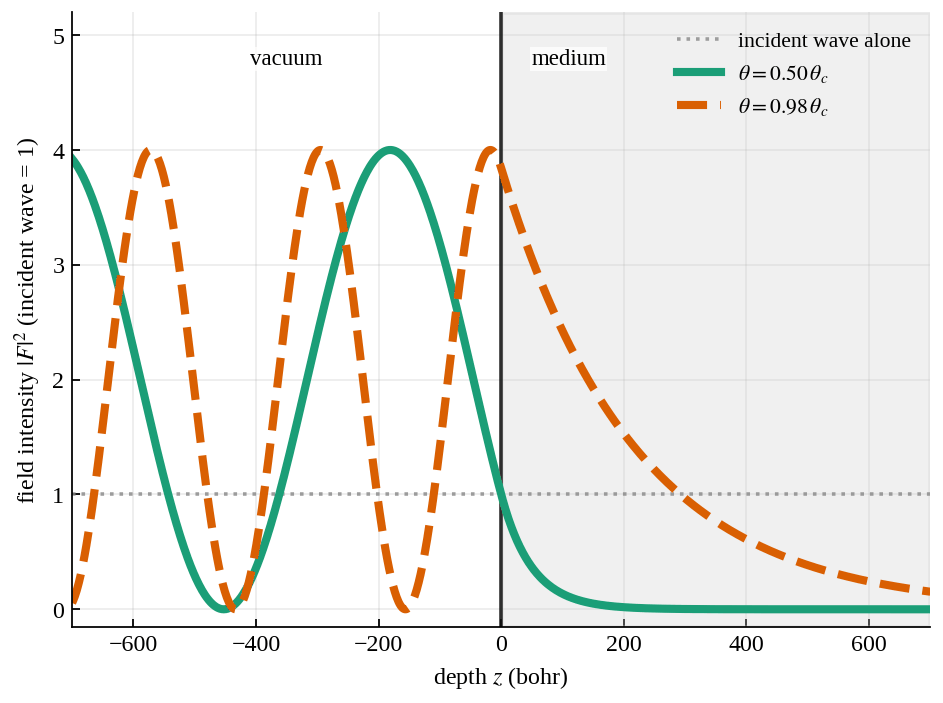

An ideal metal mirror reflects everything and forces an electric field parallel to its surface to vanish there. Many people expect the same node wherever reflection is total. X-rays below the critical angle $\theta_c$ break that link. The curves are calculated for 8.16 keV X-rays on a sharp-edged, non-absorbing model medium with 0.2 electrons per cubic bohr. The glancing angle $\theta$ is measured from the surface, and the electric field is parallel to it.

What carries over is the pattern in vacuum. Its minima reach zero and its maxima reach four, as they must when two waves of equal amplitude interfere.

What changes is where the surface cuts this pattern. On the teal curve, a minimum near −450 bohr and a maximum near −180 bohr give a node spacing of about 540 bohr. Continued unchanged, the pattern would have its next node near +90 bohr. Seen from the vacuum, the beam reflects as if from an ideal metal mirror buried at that depth. The real surface lies one sixth of a node spacing before it, so the intensity there should be $4\sin^2(\pi/6)$. Check this where the teal curve meets the vertical line.

Now continue the pattern from the two dashed minima nearest the surface. The imaginary mirror lies deeper, while the node spacing has shrunk, so the surface falls close to a maximum.

The cause is the decay inside. The field there follows $e^{-\kappa z}$, and both field and slope are continuous at the surface. An ideal metal has $\kappa\to\infty$, which pins the field to zero, like the clamped end of a string. Here $\kappa$ is finite and tends to zero as $\theta\to\theta_c$, so the surface approaches the condition of a free end.

Total reflection therefore requires zero net energy flow into the medium, not zero field. Follow the dashed curve to its crossing with the dotted line: down to that depth, the intensity inside exceeds that of the incident wave alone, although the whole beam is reflected.